# Spinon dispersion, spin velocity and susceptibility of the half-filled Hubbard chain

## Statement

The Hubbard ring of $L$ sites has the Hamiltonian

$$H=-t\sum_{j,\alpha}\left(c^\dagger_{j\alpha}c_{j+1,\alpha}+\text{h.c.}\right)+U\sum_j n_{j\uparrow}n_{j\downarrow}-hS^z ,$$

with $t>0$, $U>0$ and $L$ electrons (half filling). The Zeeman energy is $h=g\mu_BB$, the spin axis is directed so that $h>0$ favours $S^z>0$, and $m=S^z/L$. The lattice constant $a$ and $\hbar$ are set to 1, so a velocity has the dimension of an energy; multiplication by $a/\hbar$ restores its units. The temperature is zero, and $L\to\infty$ is taken before $h\to0$. We write

$$u=\frac{U}{4t},\qquad \kappa=\frac{\pi}{2u}=\frac{2\pi t}{U}.$$

$J_n$ and $I_n$ are the Bessel and modified Bessel functions of the first kind.

**Dispersion.** At $h=0$ the spin excitations with real rapidities consist of spinons. Such a state contains $2S^z$ spinons, whose energies add and whose momenta add modulo $2\pi$. A spinon of rapidity $\Lambda$ has

$$\varepsilon_s(\Lambda)=2t\int_0^\infty d\omega\,\frac{J_1(\omega)\cos\omega\Lambda}{\omega\cosh\omega u},\tag{1}$$

$$p_s(\Lambda)=\frac\pi2-\int_0^\infty d\omega\,\frac{J_0(\omega)\sin\omega\Lambda}{\omega\cosh\omega u}.\tag{2}$$

As $\Lambda$ falls from $+\infty$ to $-\infty$, $p_s$ rises from $0$ to $\pi$.

**Spin velocity.** The energy vanishes linearly at both ends, $\varepsilon_s\simeq v_sp_s$ and $\varepsilon_s\simeq v_s(\pi-p_s)$, with

$$v_s=2t\,\frac{I_1(2\pi t/U)}{I_0(2\pi t/U)}.\tag{3}$$

**Susceptibility.** The zero-field susceptibility per site is

$$\chi\equiv(g\mu_B)^2\lim_{h\to0}\frac mh=\frac{(g\mu_B)^2}{2\pi v_s}.\tag{4}$$

**Weak coupling.** For $U\ll t$,

$$v_s=2t\left[1-\frac{U}{4\pi t}+O\!\left(\frac{U^2}{t^2}\right)\right].\tag{5}$$

The table evaluates these formulas. Its last column is the energy of a spinon with $p_s=\pi/2$.

| $U/t$ | $v_s/t$ from (3) | $v_s/t$ to first order, (5) | $t\chi/(g\mu_B)^2$ | $\varepsilon_s(0)/t$ |
|---|---|---|---|---|
| 0.5 | 1.919 | 1.920 | 0.0829 | 1.984 |
| 1 | 1.833 | 1.841 | 0.0868 | 1.931 |
| 2 | 1.640 | 1.682 | 0.0971 | 1.714 |
| 4 | 1.226 | 1.363 | 0.130 | 1.242 |
| 8 | 0.730 | 0.727 | 0.218 | 0.732 |

## Common starting point

### Quantum numbers

Both derivations start from the Lieb–Wu equations for $L$ charge momenta $k_j$ and $M=L/2-S^z$ spin rapidities $\Lambda_l$. With $\theta(x)=2\arctan x$ they read

$$Lk_j+\sum_{l}\theta\!\left(\frac{\sin k_j-\Lambda_l}{u}\right)=2\pi\mathcal I_j,$$

$$\sum_{j}\theta\!\left(\frac{\Lambda_l-\sin k_j}{u}\right)-\sum_{l'}\theta\!\left(\frac{\Lambda_l-\Lambda_{l'}}{2u}\right)=2\pi\mathcal J_l .\tag{6}$$

The $\mathcal I_j$ are integers for even $M$ and half-odd integers for odd $M$. The $\mathcal J_l$ are integers for odd $L-M$ and half-odd integers for even $L-M$. The energy without the Zeeman term is $E=-2t\sum_j\cos k_j$, and the momentum is $P=\sum_jk_j$.

Take $L/2$ odd and all roots real, and let the $\mathcal I_j$ fill $L$ consecutive values, so that the $k_j$ cover the Brillouin zone. An infinite rapidity would have $\mathcal J=(L-M+1)/2$, so finite rapidities have $|\mathcal J_l|\le(L-M-1)/2$. Of these $L-M$ vacancies, $M$ are occupied and $L-2M=2S^z$ are holes. The ground state at $h=0$ has no holes. Each hole is a spinon and adds $\tfrac12$ to $S^z$.

Adding all the equations (6) cancels the odd functions $\theta$ and leaves

$$P=\frac{2\pi}{L}\Big(\sum_j\mathcal I_j+\sum_l\mathcal J_l\Big).$$

The first sum contributes $0$ for odd $M$ and $\pi$ for even $M$. This equals $\pi S^z$ modulo $2\pi$, or $\pi/2$ per hole. The vacancy numbers sum to zero, so a hole at $\mathcal J_h$ carries the momentum $\pi/2-2\pi\mathcal J_h/L$.

### Root densities

For large $L$, let $L\rho(k)$ be the density of charge momenta, $L\sigma(\Lambda)$ that of vacancies and $L\sigma_h(\Lambda)$ that of holes. The occupied part is $\sigma_p=\sigma-\sigma_h$. Define

$$a_n(x)=\frac1{2\pi}\frac{d}{dx}\theta\!\left(\frac{x}{nu}\right)=\frac1\pi\frac{nu}{n^2u^2+x^2},$$

and let $*$ denote convolution on the real line. Integrals over $k$ run from $-\pi$ to $\pi$. Differentiation of (6) gives

$$\rho(k)=\frac1{2\pi}+\cos k\,(a_1*\sigma_p)(\sin k),\qquad \sigma+a_2*\sigma_p=\int dk\,a_1(\Lambda-\sin k)\rho(k).$$

The integral of $\cos k$ times a function of $\sin k$ vanishes over a period. The second term of $\rho$ therefore drops out of the equation for $\sigma$, and the first term drops out of the energy per site, $e=-2t\int dk\,\rho\cos k$. What remains is a problem for the rapidities alone:

$$\sigma+a_2*\sigma_p=d,\qquad e=\int d\Lambda\,\varepsilon_0\,\sigma_p,\tag{7}$$

$$d(\Lambda)=\int\frac{dk}{2\pi}\,a_1(\Lambda-\sin k),\qquad \varepsilon_0(\Lambda)=-2t\int dk\,\cos^2k\;a_1(\Lambda-\sin k).\tag{8}$$

Let $\sigma_0$ be the solution without holes. It is even, and it has integral $\tfrac12$ because $d$ and $a_2$ have integral 1. For a finite number of holes, $\mathcal J_h/L\to\int_0^\Lambda\sigma_0$, so

$$p_s(\Lambda)=\frac\pi2-2\pi\int_0^\Lambda\sigma_0\,d\Lambda'=2\pi\int_\Lambda^\infty\sigma_0\,d\Lambda' .\tag{9}$$

The lowest state of magnetization $m>0$ is taken to have its roots in $|\Lambda|<Q$ and its holes in $|\Lambda|>Q$. There are $2S^z$ holes, hence

$$m=\int_Q^\infty\sigma\,d\Lambda,\tag{10}$$

and $m\to0$ corresponds to $Q\to\infty$.

## First derivation: Fourier transform and a sum rule at fixed magnetization

### Dispersion

Use $\hat f(\omega)=\int e^{i\omega\Lambda}f(\Lambda)\,d\Lambda$, for which $\hat a_n=e^{-nu|\omega|}$. Bessel's integrals

$$\int dk\,e^{i\omega\sin k}=2\pi J_0(\omega),\qquad\int dk\,\cos^2k\;e^{i\omega\sin k}=2\pi\frac{J_1(\omega)}{\omega}\tag{11}$$

turn (8) into

$$\hat d=J_0(\omega)\,e^{-u|\omega|},\qquad\hat\varepsilon_0=-4\pi t\,\frac{J_1(\omega)}{\omega}\,e^{-u|\omega|}.$$

Equation (7) becomes algebraic, $(1+e^{-2u|\omega|})\,\hat\sigma_p=\hat d-\hat\sigma_h$, and its solution is

$$\hat\sigma_p=\hat\sigma_0-\frac{\hat\sigma_h}{1+e^{-2u|\omega|}},\qquad\hat\sigma_0=\frac{J_0(\omega)}{2\cosh\omega u}.\tag{12}$$

The inverse transform of $\hat\sigma_0$ is

$$\sigma_0(\Lambda)=\frac1{2\pi}\int_0^\infty d\omega\,\frac{J_0(\omega)\cos\omega\Lambda}{\cosh\omega u},$$

and its insertion into (9) gives (2).

The term with $\hat\sigma_h$ in (12) contains the holes together with the displacement they cause in all other roots. Insert it into the energy (7) and use Parseval's theorem. With $e_0$ the ground-state energy per site,

$$e-e_0=\int d\Lambda\,\varepsilon_s\,\sigma_h,\qquad\hat\varepsilon_s=-\frac{\hat\varepsilon_0}{1+e^{-2u|\omega|}}=\frac{2\pi t\,J_1(\omega)}{\omega\cosh\omega u}.\tag{13}$$

A hole at $\Lambda_h$ contributes $\delta(\Lambda-\Lambda_h)/L$ to $\sigma_h$ and therefore $\varepsilon_s(\Lambda_h)$ to the total energy. The inverse transform of $\hat\varepsilon_s$ is (1).

### Velocity

Write $\varepsilon_s$ and $\sigma_0$ as integrals over the whole $\omega$ axis with the factor $e^{i\omega\Lambda}$. The Bessel functions grow no faster than $e^{|\operatorname{Im}\omega|}$, so for $\Lambda>1$ the contour can be closed in the upper half-plane. The poles lie at $\omega=i\kappa_n$ with $\kappa_n=(2n+1)\kappa$, $n=0,1,2,\dots$, where the derivative of $\cosh\omega u$ is $iu(-1)^n$. Use $J_0(ix)=I_0(x)$ and $J_1(ix)=iI_1(x)$, and integrate the series for $\sigma_0$ according to (9). The result is

$$\varepsilon_s=4t\sum_{n=0}^\infty\frac{(-1)^n}{2n+1}I_1(\kappa_n)\,e^{-\kappa_n\Lambda},\qquad p_s=2\sum_{n=0}^\infty\frac{(-1)^n}{2n+1}I_0(\kappa_n)\,e^{-\kappa_n\Lambda}.\tag{14}$$

For $\Lambda\to\infty$ the terms with $n=0$ dominate, and $\varepsilon_s/p_s\to2tI_1(\kappa)/I_0(\kappa)$. This is (3). The other end of the band follows from $\varepsilon_s(-\Lambda)=\varepsilon_s(\Lambda)$ and $p_s(-\Lambda)=\pi-p_s(\Lambda)$.

### Susceptibility

Adding $\hat\sigma_h$ to (12) gives the vacancy density for any distribution of holes:

$$\sigma=\sigma_0+R*\sigma_h,\qquad\hat R(\omega)=\frac1{1+e^{2u|\omega|}}.\tag{15}$$

The kernel $R$ is even, has integral $\hat R(0)=\tfrac12$, and decays as $x^{-2}$ because of the kink of $\hat R$ at $\omega=0$. Its tail integral $T(x)=\int_x^\infty R$ therefore obeys

$$T(x)+T(-x)=\tfrac12,\qquad T(\infty)=0 .$$

Place the holes in $|\Lambda|>Q$ and define $Z(\Lambda)=\int_\Lambda^\infty\sigma$, so that $Z(Q)=m$. Integrating (15) from $\Lambda$ to infinity and using (9) gives

$$Z(\Lambda)=\frac{p_s(\Lambda)}{2\pi}+\int_Q^\infty d\Lambda'\,\big[T(\Lambda-\Lambda')+T(\Lambda+\Lambda')\big]\,\sigma(\Lambda').$$

Multiply by $\sigma(\Lambda)$ and integrate over $\Lambda>Q$. Three of the four terms can be found without knowing $\sigma$:

- On the left, $\sigma=-Z'$ gives $m^2/2$.
- In the term with $T(\Lambda-\Lambda')$, exchange of the two variables replaces $T$ by its even part, $\tfrac14$. The term equals $m^2/4$.
- The term with $T(\Lambda+\Lambda')$ equals $\eta m^2$, where $\eta$ is an average of $T$, with positive weight, over arguments above $2Q$. Hence $\eta\to0$ as $Q\to\infty$.

The fourth term is then fixed by the sum rule

$$\int_Q^\infty p_s\,\sigma\,d\Lambda=\frac\pi2\,m^2\,(1-4\eta).\tag{16}$$

By (14), $\varepsilon_s/p_s$ tends to $v_s$ uniformly on $\Lambda>Q$ as $Q\to\infty$. The two hole regions contribute equally to (13), so

$$e-e_0=2\int_Q^\infty\varepsilon_s\,\sigma\,d\Lambda=\pi v_s\,m^2\,[1+o(1)],\qquad m\to0 .\tag{17}$$

The minimum of $e-hm$ lies at $m=h\,[1+o(1)]/(2\pi v_s)$, which proves (4).

## Second derivation: dressed energy and Wiener–Hopf factorization at fixed field

### Dressed energy

Let $K$ be the symmetric integral operator with kernel $a_2(\Lambda-\Lambda')$ and integration range $[-Q,Q]$. Equation (7) reads $(1+K)\sigma=d$. Since $m=\tfrac12-\int_{-Q}^Q\sigma$, the energy per site in the field is

$$f=e-hm=-\frac h2+\int_{-Q}^Q(\varepsilon_0+h)\,\sigma\,d\Lambda .$$

Define the dressed energy $\varepsilon(\Lambda)$, for all real $\Lambda$, by

$$\varepsilon(\Lambda)+\int_{-Q}^Qa_2(\Lambda-\Lambda')\,\varepsilon(\Lambda')\,d\Lambda'=\varepsilon_0(\Lambda)+h .\tag{18}$$

A hole at $\Lambda_h$ inside the interval changes the occupied density by $\delta\sigma_p$, where $(1+K)\delta\sigma_p=-\delta(\Lambda-\Lambda_h)/L$. The symmetry of $K$ gives its energy without solving for $\delta\sigma_p$:

$$L\int_{-Q}^Q(\varepsilon_0+h)\,\delta\sigma_p\,d\Lambda=L\int_{-Q}^Q\varepsilon\,(1+K)\,\delta\sigma_p\,d\Lambda=-\varepsilon(\Lambda_h).$$

Thus $\varepsilon_s=-\varepsilon$ at $h=0$, $Q=\infty$.

A shift of the boundary obeys $(1+K)\,\partial_Q\sigma=-\sigma(Q)\,[a_2(\Lambda-Q)+a_2(\Lambda+Q)]$. The same symmetry, followed by (18) at $\Lambda=Q$, gives $df/dQ=2\sigma(Q)\,\varepsilon(Q)$. The field therefore fixes $Q$ through

$$\varepsilon(Q)=0 .\tag{19}$$

### Dispersion by iteration

At $h=0$ and $Q=\infty$ the sources (8) of the equations for $\sigma_0$ and $\varepsilon$ are superpositions of shifted Lorentzians $a_1$. It is enough to find the integrable solution of

$$s+a_2*s=a_1 .$$

The widths of Lorentzians add under convolution, $a_n*a_{n'}=a_{n+n'}$. Iteration yields $s=a_1-a_3+a_5-\cdots$, with the remainder $(-1)^na_{2n}*s$ after $n$ terms. This remainder is bounded by $\int|s|\,dx/(2\pi nu)$ and tends to zero. The series is the partial-fraction expansion of the hyperbolic secant:

$$s(x)=\frac1\pi\sum_{n=0}^\infty\frac{(-1)^n(2n+1)u}{(2n+1)^2u^2+x^2}=\frac1{4u\cosh\kappa x}.$$

Superposition gives $\sigma_0=\int dk\,s(\Lambda-\sin k)/2\pi$, which is positive, so $p_s$ is monotonic. With $\int_x^\infty s=\pi^{-1}\arctan e^{-\kappa x}$ and (9),

$$\varepsilon_s(\Lambda)=\frac{t}{2u}\int\frac{\cos^2k\;dk}{\cosh\kappa(\Lambda-\sin k)},\qquad p_s(\Lambda)=\frac1\pi\int dk\,\arctan e^{-\kappa(\Lambda-\sin k)} .\tag{20}$$

To bring these into the stated form, insert

$$s(x)=\frac1{2\pi}\int_0^\infty d\omega\,\frac{\cos\omega x}{\cosh\omega u}$$

into the superpositions for $\varepsilon_s$ and $\sigma_0$, and do the $k$ integrals with Bessel's integrals (11). This gives (1) and, through (9), gives (2).

### Velocity

For $\Lambda\to\infty$, $s(\Lambda-\sin k)\simeq e^{-\kappa\Lambda}e^{\kappa\sin k}/2u$ uniformly in $k$. The integrals $\int dk\,e^{\kappa\sin k}=2\pi I_0(\kappa)$ and $\int dk\,\cos^2k\;e^{\kappa\sin k}=2\pi I_1(\kappa)/\kappa$ then give

$$\varepsilon_s\simeq4tI_1(\kappa)\,e^{-\kappa\Lambda},\qquad\sigma_0\simeq\frac{I_0(\kappa)}{2u}\,e^{-\kappa\Lambda},\qquad p_s\simeq2I_0(\kappa)\,e^{-\kappa\Lambda}.\tag{21}$$

The ratio of the first expression to the last is (3).

### Susceptibility

Set $R=a_1*s$, which is the kernel that also occurs in (15). It is positive, has integral $\tfrac12$ and satisfies $R+a_2*R=a_2$. Convolution with $\delta-R$ therefore inverts convolution with $\delta+a_2$. Write the integrals over $[-Q,Q]$ as integrals over the whole line minus those over $|\Lambda'|>Q$, and apply this inverse to (18) and (7):

$$\varepsilon(\Lambda)=\frac h2-\varepsilon_s(\Lambda)+\int_{|\Lambda'|>Q}R(\Lambda-\Lambda')\,\varepsilon(\Lambda')\,d\Lambda',$$

$$\sigma(\Lambda)=\sigma_0(\Lambda)+\int_{|\Lambda'|>Q}R(\Lambda-\Lambda')\,\sigma(\Lambda')\,d\Lambda' .\tag{22}$$

For large $Q$ put $\Lambda=Q+x$ with $x>0$, replace $\varepsilon_s$ and $\sigma_0$ by (21), and drop the region $\Lambda'<-Q$. The dropped part of the kernel has weight at most $\int_{2Q}^\infty R$, which tends to zero. Since $R$ has weight $\tfrac12$, solving the remaining equation amplifies an error in the source by at most a factor 2, in the supremum norm and in the integral norm. Both replacements thus cause relative errors that vanish as $Q\to\infty$.

Each of the equations (22) is now a combination of half-line problems

$$y(x)-\int_0^\infty R(x-x')\,y(x')\,dx'=e^{-qx},\qquad x>0,$$

with $q=\kappa$ or $q\to0^+$. Let $Y(\omega)=\int_0^\infty e^{i\omega x}y\,dx$. Then

$$\frac{Y(\omega)}{1+e^{-2u|\omega|}}+Y_-(\omega)=\frac1{q-i\omega},$$

where $Y_-$ comes from $x<0$ and is analytic in the lower half-plane. The reflection formula of the gamma function gives the factorization

$$1+e^{-2u|\omega|}=G(\omega)\,G(-\omega),\qquad G(\omega)=\frac{\sqrt{2\pi}\;z^ze^{-z}}{\Gamma(\frac12+z)},\qquad z=-\frac{iu\omega}{\pi},$$

with the principal branch of $z^z$. The function $G$ is analytic and free of zeros in the upper half-plane, and it tends to 1 at infinity by Stirling's formula. Its values at $z=0$ and $z=\tfrac12$ are $G(0)=\sqrt2$ and $G(i\kappa)=\sqrt{\pi/e}$, where $e$ is the base of the natural logarithm.

Multiply the transformed equation by $G(-\omega)$ and subtract the pole at $\omega=-iq$:

$$\frac{Y(\omega)}{G(\omega)}-\frac{G(iq)}{q-i\omega}=\frac{G(-\omega)-G(iq)}{q-i\omega}-G(-\omega)\,Y_-(\omega).$$

The left side is analytic in the upper half-plane, the right side in the lower, and both vanish at infinity. By Liouville's theorem both are zero. The limits $\omega\to i\infty$ and $\omega=0$ then give the boundary value and the integral of $y$:

$$Y(\omega)=\frac{G(\omega)\,G(iq)}{q-i\omega},\qquad y(0^+)=G(iq),\qquad\int_0^\infty y\,dx=\frac{G(0)\,G(iq)}{q}.\tag{23}$$

The source of the equation for $\varepsilon$ is $h/2-4tI_1(\kappa)e^{-\kappa Q}e^{-\kappa x}$. Condition (19) becomes

$$\frac h2\,G(0)=4tI_1(\kappa)\,e^{-\kappa Q}\,G(i\kappa).$$

The source of the equation for $\sigma$ is $I_0(\kappa)e^{-\kappa Q}e^{-\kappa x}/2u$. With $2u\kappa=\pi$, the magnetization (10) becomes

$$m=\frac{I_0(\kappa)}{\pi}\,e^{-\kappa Q}\,G(0)\,G(i\kappa).$$

The factor $e^{-\kappa Q}G(i\kappa)$ cancels in the ratio, and

$$\lim_{h\to0}\frac mh=\frac{G(0)^2\,I_0(\kappa)}{8\pi t\,I_1(\kappa)}=\frac1{2\pi v_s},$$

which proves (4) again.

## Limits and the weak-coupling check

For $U\ll t$ the argument $\kappa$ is large. The expansion

$$I_n(\kappa)=\frac{e^\kappa}{\sqrt{2\pi\kappa}}\left[1-\frac{4n^2-1}{8\kappa}+O(\kappa^{-2})\right]$$

gives $I_1/I_0=1-1/(2\kappa)+O(\kappa^{-2})$, which is (5).

First-order perturbation theory reproduces this slope without the Bethe ansatz. For odd $L/2\ge3$ the free Fermi sea is a closed shell. Move a down-spin electron from $k=\pi/2-\pi/L$ to the up-spin level at $k=\pi/2+\pi/L$. The resulting triplet has momentum $\Delta P=2\pi/L$ and kinetic excitation energy $4t\sin(\pi/L)$, and it is nondegenerate in its sector of momentum and $S^z$. In a determinant of plane waves with $N_\uparrow$ and $N_\downarrow$ electrons of the two spins, the interaction has the expectation value $UN_\uparrow N_\downarrow/L$. The spin flip changes this by $-U/L$, so to first order in $U$

$$\frac{\Delta E}{\Delta P}=\frac{4t\sin(\pi/L)-U/L}{2\pi/L}\;\longrightarrow\;2t\left(1-\frac{U}{4\pi t}\right)\qquad(L\to\infty).$$

For the susceptibility the order of limits matters. First-order perturbation theory at fixed $m$ gives the energy per site $-(4t/\pi)\cos\pi m+U(\tfrac14-m^2)$, in which the coefficient of $m^2$ is $2\pi t-U$. The coefficient in (17), where $m\to0$ is taken at fixed $U$, is $\pi v_s=2\pi t-U/2+O(U^2/t)$. Both give the free value $\chi=(g\mu_B)^2/4\pi t$ as $U\to0$, but the expansion in $U$ and the limit $m\to0$ cannot be interchanged at first order.

For $U\gg t$, take $\kappa\to0$ at fixed $\kappa\Lambda$ in (20). The shift $\sin k$ drops out, leaving $\varepsilon_s\simeq2\pi t^2/(U\cosh\kappa\Lambda)$ and $p_s\simeq2\arctan e^{-\kappa\Lambda}$. Elimination of $\Lambda$ gives

$$\varepsilon_s\simeq\frac{2\pi t^2}{U}\sin p_s ,$$

whose slope agrees with (3) for $I_1/I_0\simeq\kappa/2$.

Compared with its two limiting forms, the exact velocity (3), plotted against $U/t$, follows the first-order line (5) at weak coupling and approaches $2\pi t^2/U$ from below at strong coupling; the latter form is drawn cut off at the free value $2t$. The first-order line lies above the exact curve at intermediate $U$ and crosses it near $U/t=8$, so the close agreement in the last row of the table is accidental.

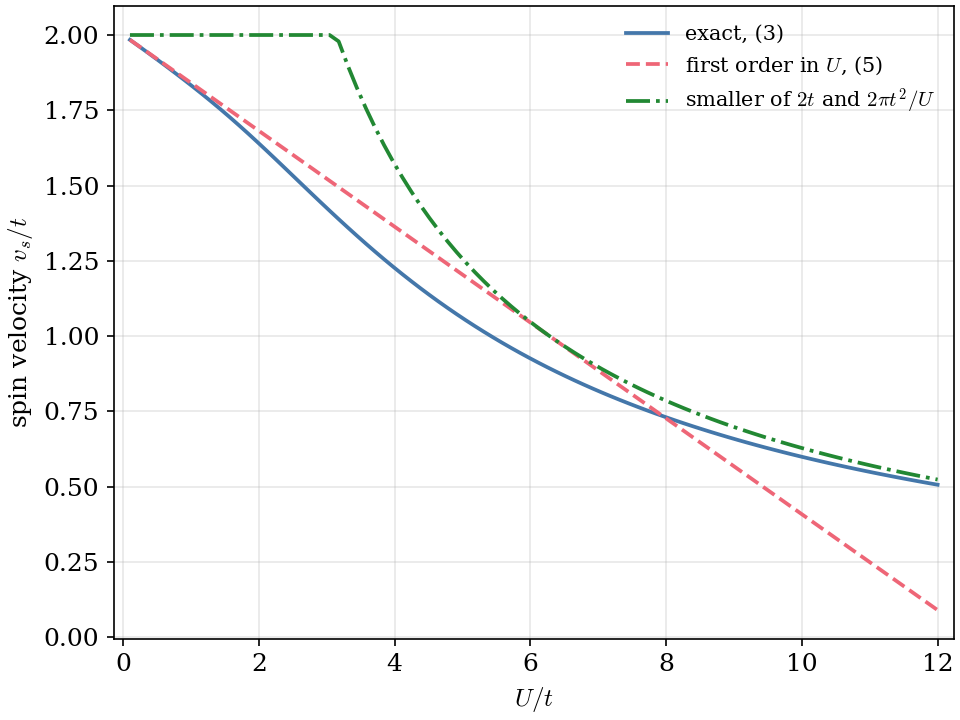

## What each route assumes

**Both routes** take the following as premises:

- The model is the nearest-neighbour ring with $U>0$, at half filling and zero temperature.
- The Lieb–Wu equations (6) have real solutions for the stated quantum numbers, with positive densities, and the solution without holes is the ground state at $h=0$.
- The charge momenta fill the Brillouin zone, which reduces the problem to (7).
- Sums over roots may be replaced by integrals, with errors in excitation energies and momenta that vanish as $L\to\infty$.
- The lowest state of given magnetization fills one symmetric interval of rapidities.
- The limit $h\to0$ is taken at fixed $U$ and after $L\to\infty$.

**The first route** works at fixed magnetization. It assumes that the densities are integrable, so that (7) can be Fourier transformed, and it finds the equilibrium in a field by minimizing $e(m)-hm$. Its sum rule (16) requires no solution for $\sigma$ at finite $Q$. It uses the positivity of $\sigma$ and three properties of $R$: evenness, integrability and total weight $\tfrac12$. The velocity enters $\chi$ as the limit of $\varepsilon_s/p_s$ over the region occupied by holes.

**The second route** works at fixed field. It assumes that the minimum of $f$ is the stationary point (19) and that this point moves to $Q=\infty$ as $h\to0$. It seeks integrable solutions at $h=0$, and a bounded $\varepsilon$ and an integrable $\sigma$ at $h>0$. It uses the positivity of $R$ to control the reduction to a half-line, and the factorization into functions without zeros to solve that problem. It obtains $h$ and $m$ separately as functions of $Q$, without the energy (17). The kernel enters their ratio through $G(0)^2=1/[1-\hat R(0)]=2$, so the weight $\hat R(0)=\tfrac12$ fixes the coefficient $1/2\pi$ of (4) in both derivations.